# Zeeman splitting of decoupled heavy and light holes

In the strain model used here, with a deformation potential $b<0$, positive elastic constants and no confinement, a layer grown on (001) and stretched in its plane has a light-hole doublet as its hole ground state. This guide derives how that doublet, and the heavy-hole doublet beside it, split in a magnetic field. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

1. The model space is the valence quartet at $\mathbf k=0$, described by the spin-3/2 matrices $J_x,J_y,J_z$. The split-off band and the conduction band are left out as separate states.
2. The axes $x,y,z$ are the cubic axes $[100],[010],[001]$, and $z$ is the growth direction.
3. Energies are electron energies. A hole energy is the negative of an electron energy, so the hole ground state is the highest level of the quartet.
4. The magnetic field $\mathbf B$ enters through

$$H_Z=-2\mu_B\left[\kappa\,\mathbf J\cdot\mathbf B+q\,(J_x^3B_x+J_y^3B_y+J_z^3B_z)\right].$$

Here $\mu_B=e\hbar/2m_0>0$, and $\kappa$ and $q$ are dimensionless real parameters. The kinetic terms, and with them the orbital effects of the field, are left out.

5. Strain separates the quartet into two doublets. "Decoupled" means that $H_Z$ is first projected on each doublet separately. Section 6 restores the coupling for a field along $x$.
6. For a doublet split by $\delta$ in a field of magnitude $B$, the magnitude of the g-factor is defined by $\delta=|g|\mu_BB$. Each doublet is thus treated as a pseudo-spin 1/2.

## 2. Which doublet is on top?

The strain part of the Hamiltonian, without the hydrostatic term that shifts all four states equally, is

$$H_\varepsilon=-b\sum_{i=x,y,z}\left(J_i^2-\tfrac54\right)\varepsilon_{ii},$$

with the deformation potential $b<0$ and no shear strain. In a biaxially strained layer $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_\parallel$.

**Predict.** Can the sum be written with $J_z^2$ alone?

Yes. Since $J_x^2+J_y^2+J_z^2=\frac{15}{4}$, we have

$$\left(J_x^2-\tfrac54\right)+\left(J_y^2-\tfrac54\right)=-\left(J_z^2-\tfrac54\right),$$

and therefore

$$H_\varepsilon=-b\,(\varepsilon_{zz}-\varepsilon_\parallel)\left(J_z^2-\tfrac54\right).$$

This is diagonal in the states $|m\rangle$ with $J_z|m\rangle=m|m\rangle$. The bracket $m^2-\frac54$ equals $+1$ for $m=\pm\frac32$ and $-1$ for $m=\pm\frac12$. The first pair is the heavy-hole (hh) doublet and the second pair is the light-hole (lh) doublet. Their separation is

$$\Delta=E_{lh}-E_{hh}=2b\,(\varepsilon_{zz}-\varepsilon_\parallel).$$

The top surface is free of stress, so $C_{11}\varepsilon_{zz}+2C_{12}\varepsilon_\parallel=0$. Inserting $\varepsilon_{zz}=-2(C_{12}/C_{11})\varepsilon_\parallel$ gives

$$\Delta=-2b\,\varepsilon_\parallel\left(1+\frac{2C_{12}}{C_{11}}\right).$$

**Predict.** What sign does $\Delta$ have under tension, for positive $C_{11}$ and $C_{12}$?

Tension means $\varepsilon_\parallel>0$. With $b<0$ this makes $\Delta>0$. The light-hole doublet is the higher electron level, which is the hole ground state.

## 3. Field along the growth axis

For $\mathbf B=B\hat z$ the Zeeman term contains $J_z$ and $J_z^3$. Both are diagonal in $|m\rangle$, so

$$E_Z(m)=-2\mu_BB\,(\kappa m+q m^3).$$

**Predict.** By what factor does the cubic term grow when $m$ goes from $\frac12$ to $\frac32$?

It grows by $3^3=27$, while the linear term grows by 3. Explicitly:

- For $m=\pm\frac32$, $E_Z=\mp2\mu_BB\left(\frac32\kappa+\frac{27}{8}q\right)$.
- For $m=\pm\frac12$, $E_Z=\mp2\mu_BB\left(\frac12\kappa+\frac18q\right)$.

The splitting is twice the magnitude of either shift. Dividing by $\mu_BB$ gives

$$|g_{hh,z}|=\left|6\kappa+\tfrac{27}{2}q\right|,\qquad |g_{lh,z}|=\left|2\kappa+\tfrac12q\right|.$$

No projection was needed here, because $H_\varepsilon$ and $H_Z$ are diagonal in the same basis. Within the quartet model these two results hold for every value of $\Delta$.

## 4. Field in the plane: matrix elements

Now $J_x$ and $J_y$ are needed. The ladder operators $J_\pm=J_x\pm iJ_y$ obey

$$J_\pm|m\rangle=\sqrt{\tfrac{15}{4}-m(m\pm1)}\;|m\pm1\rangle .$$

From $J_x=(J_++J_-)/2$, the nonzero elements of $J_x$ connect neighbouring values of $m$:

$$\langle\tfrac32|J_x|\tfrac12\rangle=\langle-\tfrac12|J_x|-\tfrac32\rangle=\tfrac{\sqrt3}{2},\qquad \langle\tfrac12|J_x|-\tfrac12\rangle=1 .$$

The reversed elements are equal to these, since $J_x$ is real and symmetric in this basis.

**Predict.** Which doublet can $J_x$ split by itself?

The light-hole states differ by one unit of $m$, so $J_x$ connects them. The heavy-hole states differ by three units, so $J_x$ has no element between them, and its diagonal elements vanish as well. The heavy-hole splitting must therefore come from $J_x^3$.

### The cube of $J_x$

An element of $J_x^3$ is a sum over paths of three steps, each step changing $m$ by one unit. The contribution of a path is the product of its three elements.

From $-\frac32$ to $\frac32$ there is one path, straight up:

$$\langle\tfrac32|J_x^3|-\tfrac32\rangle=\tfrac{\sqrt3}{2}\cdot1\cdot\tfrac{\sqrt3}{2}=\tfrac34 .$$

**Predict.** How many three-step paths lead from $-\frac12$ to $\frac12$?

There are three, each with two steps up and one step down:

- $-\frac12\to-\frac32\to-\frac12\to\frac12$ contributes $\frac34$.
- $-\frac12\to\frac12\to-\frac12\to\frac12$ contributes $1$.
- $-\frac12\to\frac12\to\frac32\to\frac12$ contributes $\frac34$.

Their sum is

$$\langle\tfrac12|J_x^3|-\tfrac12\rangle=\tfrac34+1+\tfrac34=\tfrac52 .$$

Section 6 will also need the element between the doublets. From $\frac12$ to $\frac32$ the path through $\frac32$ and back contributes $\frac{\sqrt3}{2}\cdot\frac34$, and the path through $-\frac12$ and back contributes $\frac{\sqrt3}{2}\cdot1$. Hence

$$\langle\tfrac32|J_x^3|\tfrac12\rangle=\tfrac74\cdot\tfrac{\sqrt3}{2}.$$

### The cube of $J_y$

From $J_y=(J_+-J_-)/2i$, each upward step of $J_y$ equals $-i$ times the corresponding step of $J_x$, and each downward step equals $+i$ times it.

**Predict.** What phases do the two in-doublet elements acquire?

The heavy-hole path has three upward steps, with phase $(-i)^3=+i$. Each light-hole path has two upward steps and one downward step, with phase $(-i)^2(i)=-i$. Thus

$$\langle\tfrac32|J_y^3|-\tfrac32\rangle=\tfrac34\,i,\qquad \langle\tfrac12|J_y^3|-\tfrac12\rangle=-\tfrac52\,i .$$

## 5. The two pseudo-spin Hamiltonians

Order each doublet with its positive $m$ first, and let $\sigma_x,\sigma_y,\sigma_z$ be the Pauli matrices in that basis. The upper-right element of $\sigma_x$ is $1$ and that of $\sigma_y$ is $-i$.

In the light-hole doublet the projections are

$$J_{x}\to\sigma_{x},\quad J_y\to\sigma_y,\quad J_z\to\tfrac12\sigma_z,$$
$$J_x^3\to\tfrac52\sigma_x,\quad J_y^3\to\tfrac52\sigma_y,\quad J_z^3\to\tfrac18\sigma_z .$$

Inserting them in $H_Z$ gives

$$H_{lh}=-2\mu_B\left[\left(\tfrac{\kappa}{2}+\tfrac q8\right)B_z\sigma_z+\left(\kappa+\tfrac52q\right)(B_x\sigma_x+B_y\sigma_y)\right].$$

In the heavy-hole doublet the linear in-plane terms drop out, and the cubic ones become $J_x^3\to\frac34\sigma_x$ and $J_y^3\to-\frac34\sigma_y$. Therefore

$$H_{hh}=-2\mu_B\left[\left(\tfrac32\kappa+\tfrac{27}{8}q\right)B_z\sigma_z+\tfrac34q\,(B_x\sigma_x-B_y\sigma_y)\right].$$

**Predict.** Does the minus sign before $B_y\sigma_y$ make the heavy-hole splitting depend on the in-plane direction?

It does not. A matrix $\mathbf v\cdot\boldsymbol\sigma$ with real $\mathbf v$ has the square $|\mathbf v|^2$ and zero trace, so its eigenvalues are $\pm|\mathbf v|$. The sign of one component leaves $|\mathbf v|$ unchanged.

The splitting is $2|\mathbf v|$. For a field of magnitude $B$ in the plane it equals $4\mu_BB\,|\kappa+\frac52q|$ for light holes and $4\mu_BB\cdot\frac34|q|$ for heavy holes. Hence

$$|g_{lh,\parallel}|=|4\kappa+10q|,\qquad |g_{hh,\parallel}|=3|q| .$$

For a tilted field with in-plane magnitude $B_\parallel$, either doublet splits by

$$\delta=\mu_B\sqrt{g_z^2B_z^2+g_\parallel^2B_\parallel^2}.$$

**Predict.** Suppose both light-hole combinations are positive, and both g-factors are known. Can you recover $\kappa$ and $q$?

Subtracting twice $g_{lh,z}$ from $g_{lh,\parallel}$ removes $\kappa$ and leaves $9q$. Subtracting $g_{lh,\parallel}$ from $20g_{lh,z}$ removes $q$ and leaves $36\kappa$. So

$$q=\frac{g_{lh,\parallel}-2g_{lh,z}}{9},\qquad \kappa=\frac{20g_{lh,z}-g_{lh,\parallel}}{36}.$$

## 6. What the projection left out

An in-plane field also connects the two doublets. For $\mathbf B=B\hat x$ the full quartet problem can be solved, and the solution shows what decoupling costs. Define

$$w=\mu_BB,\qquad K=\kappa+\tfrac74q,$$

and place the zero of energy midway between the doublets, so that $E_{lh}=\Delta/2$ and $E_{hh}=-\Delta/2$.

**Predict.** Which combinations of states would simplify the $4\times4$ matrix?

Take, for $s=+1$ and $s=-1$,

$$|h_s\rangle=\frac{|\frac32\rangle+s|-\frac32\rangle}{\sqrt2},\qquad |l_s\rangle=\frac{|\frac12\rangle+s|-\frac12\rangle}{\sqrt2}.$$

Both $J_x$ and $J_x^3$ are unchanged when all $m$ are reversed in sign, so states with different $s$ do not mix. The elements of Section 4 give, in the basis $|h_s\rangle,|l_s\rangle$, the block

$$H_s=\begin{pmatrix}-\frac{\Delta}{2}-\frac32sqw&-\sqrt3\,wK\\-\sqrt3\,wK&\frac{\Delta}{2}-2sw\left(\kappa+\frac52q\right)\end{pmatrix}.$$

The mean of the diagonal elements is $-sw(\kappa+\frac{13}{4}q)$. Half their difference is $\frac{\Delta}{2}-sw(\kappa+\frac52q-\frac34q)=\frac{\Delta}{2}-swK$. The same $K$ appears here as in the coupling, and the eigenvalues are

$$E_s^{\pm}=-sw\left(\kappa+\tfrac{13}{4}q\right)\pm\sqrt{\left(\tfrac{\Delta}{2}-swK\right)^2+3w^2K^2}.$$

With $u=wK/\Delta$ and $\Delta>0$, the root is $\frac{\Delta}{2}R_s$, where

$$R_s=\sqrt{1-4su+16u^2}.$$

As $w\to0$ the upper sign leads to the light-hole level and the lower sign to the heavy-hole level.

**Predict.** In the difference $R_{-}-R_{+}$, which powers of $u$ survive?

Changing $s$ is the same as changing the sign of $u$, so only odd powers survive. Use $\sqrt{1+t}=1+\frac t2-\frac{t^2}{8}+\frac{t^3}{16}+\dots$ with $t=4u+16u^2$ for $R_-$:

- The term linear in $u$ is $2u$.
- The cubic term is $-\frac18\cdot128u^3+\frac1{16}\cdot64u^3=-12u^3$.

The difference is twice the odd part, $R_--R_+=4u-24u^3+O(u^5)$. The signed light-hole splitting follows:

$$E_-^+-E_+^+=2w\left(\kappa+\tfrac{13}{4}q\right)+2wK-\frac{12(wK)^3}{\Delta^2}+\dots$$

The linear terms add up to $w(4\kappa+10q)$, which is the projected result. For the lower sign the root enters with the opposite sign, and

$$E_-^--E_+^-=3qw+\frac{12(wK)^3}{\Delta^2}+\dots$$

There is no term quadratic in the field in either splitting. The coupling first appears in third order, with equal and opposite amounts for the two doublets. The decoupled g-factors are therefore the limits of $\delta/\mu_BB$ as $B\to0$ at fixed $\Delta$.

## 7. Numerical illustration: a tensile germanium layer

Consider a Ge layer with in-plane strain $\varepsilon_\parallel$ = 0.01 in a field of 1 T. The compiled elastic constants are $C_{11}$ = 129 GPa and $C_{12}$ = 48 GPa (Råsander 2015). The remaining parameters are assumed values of the model: $b$ = −2 eV, $\kappa$ = 3.5 and $q$ = 0.1.

**Step 1: identify the ground state.** The stress-free surface gives $\varepsilon_{zz}$ = −0.00744. The doublet separation is then $\Delta$ = 69.8 meV. It is positive, so the hole ground state is the light-hole doublet.

**Predict.** For which field direction will this ground state split more?

**Step 2: evaluate the g-factors.** Multiplying each by $\mu_BB$ = 0.0579 meV gives the splittings.

| Doublet | Field direction | Magnitude of g | Splitting (meV) |
|---|---|---|---|
| Light hole | along $z$ | 7.05 | 0.408 |
| Light hole | in plane | 15.0 | 0.868 |
| Heavy hole | along $z$ | 22.4 | 1.29 |
| Heavy hole | in plane | 0.300 | 0.0174 |

The light-hole ground state splits more in an in-plane field, by a factor of 2.13. The heavy-hole doublet has the opposite preference.

How does each splitting change as the field tilts from the growth axis into the plane? The plot shows $\delta/\mu_BB$ for the two decoupled doublets against the tilt angle, at fixed $\kappa$ = 3.5 and $q$ = 0.1. The light-hole curve rises while the heavy-hole curve falls almost to zero, and the two splittings are equal at 54.7° from $z$.

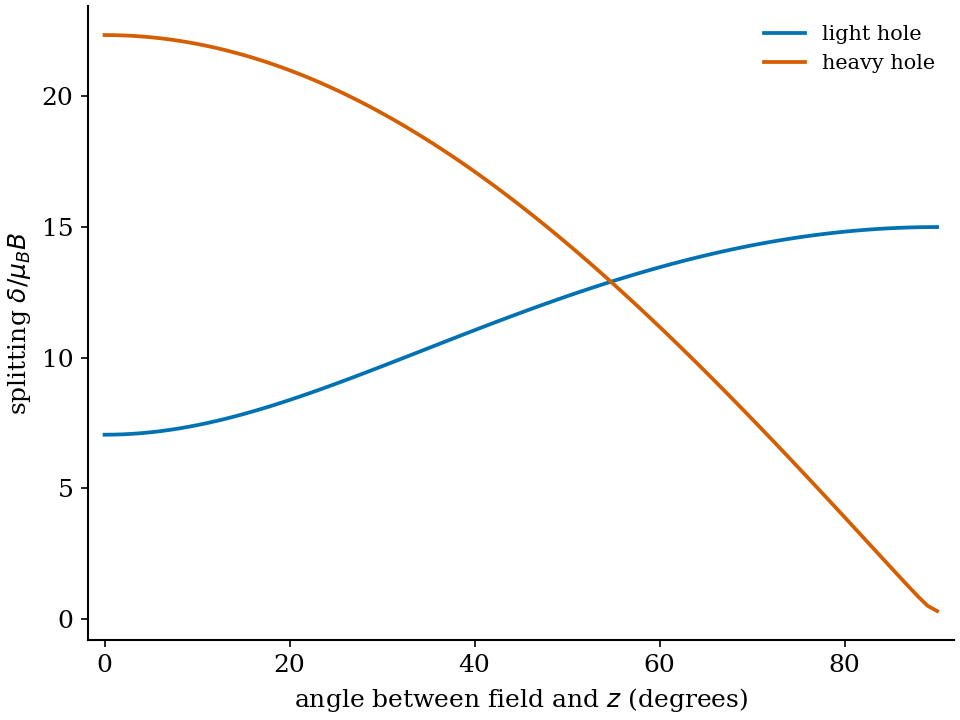

**Step 3: check the decoupling.** For the field along $x$, the third-order term $12(wK)^3/\Delta^2$ is 2.37 × 10⁻⁵ meV. It lowers the light-hole splitting by a fraction 2.73 × 10⁻⁵ and raises the heavy-hole splitting by a fraction 0.00137. The heavy-hole fraction is larger because the same energy is compared with a smaller splitting.

For this model layer, the light-hole ground state thus has $|g_{lh,z}|$ = 7.05 and $|g_{lh,\parallel}|$ = 15.0.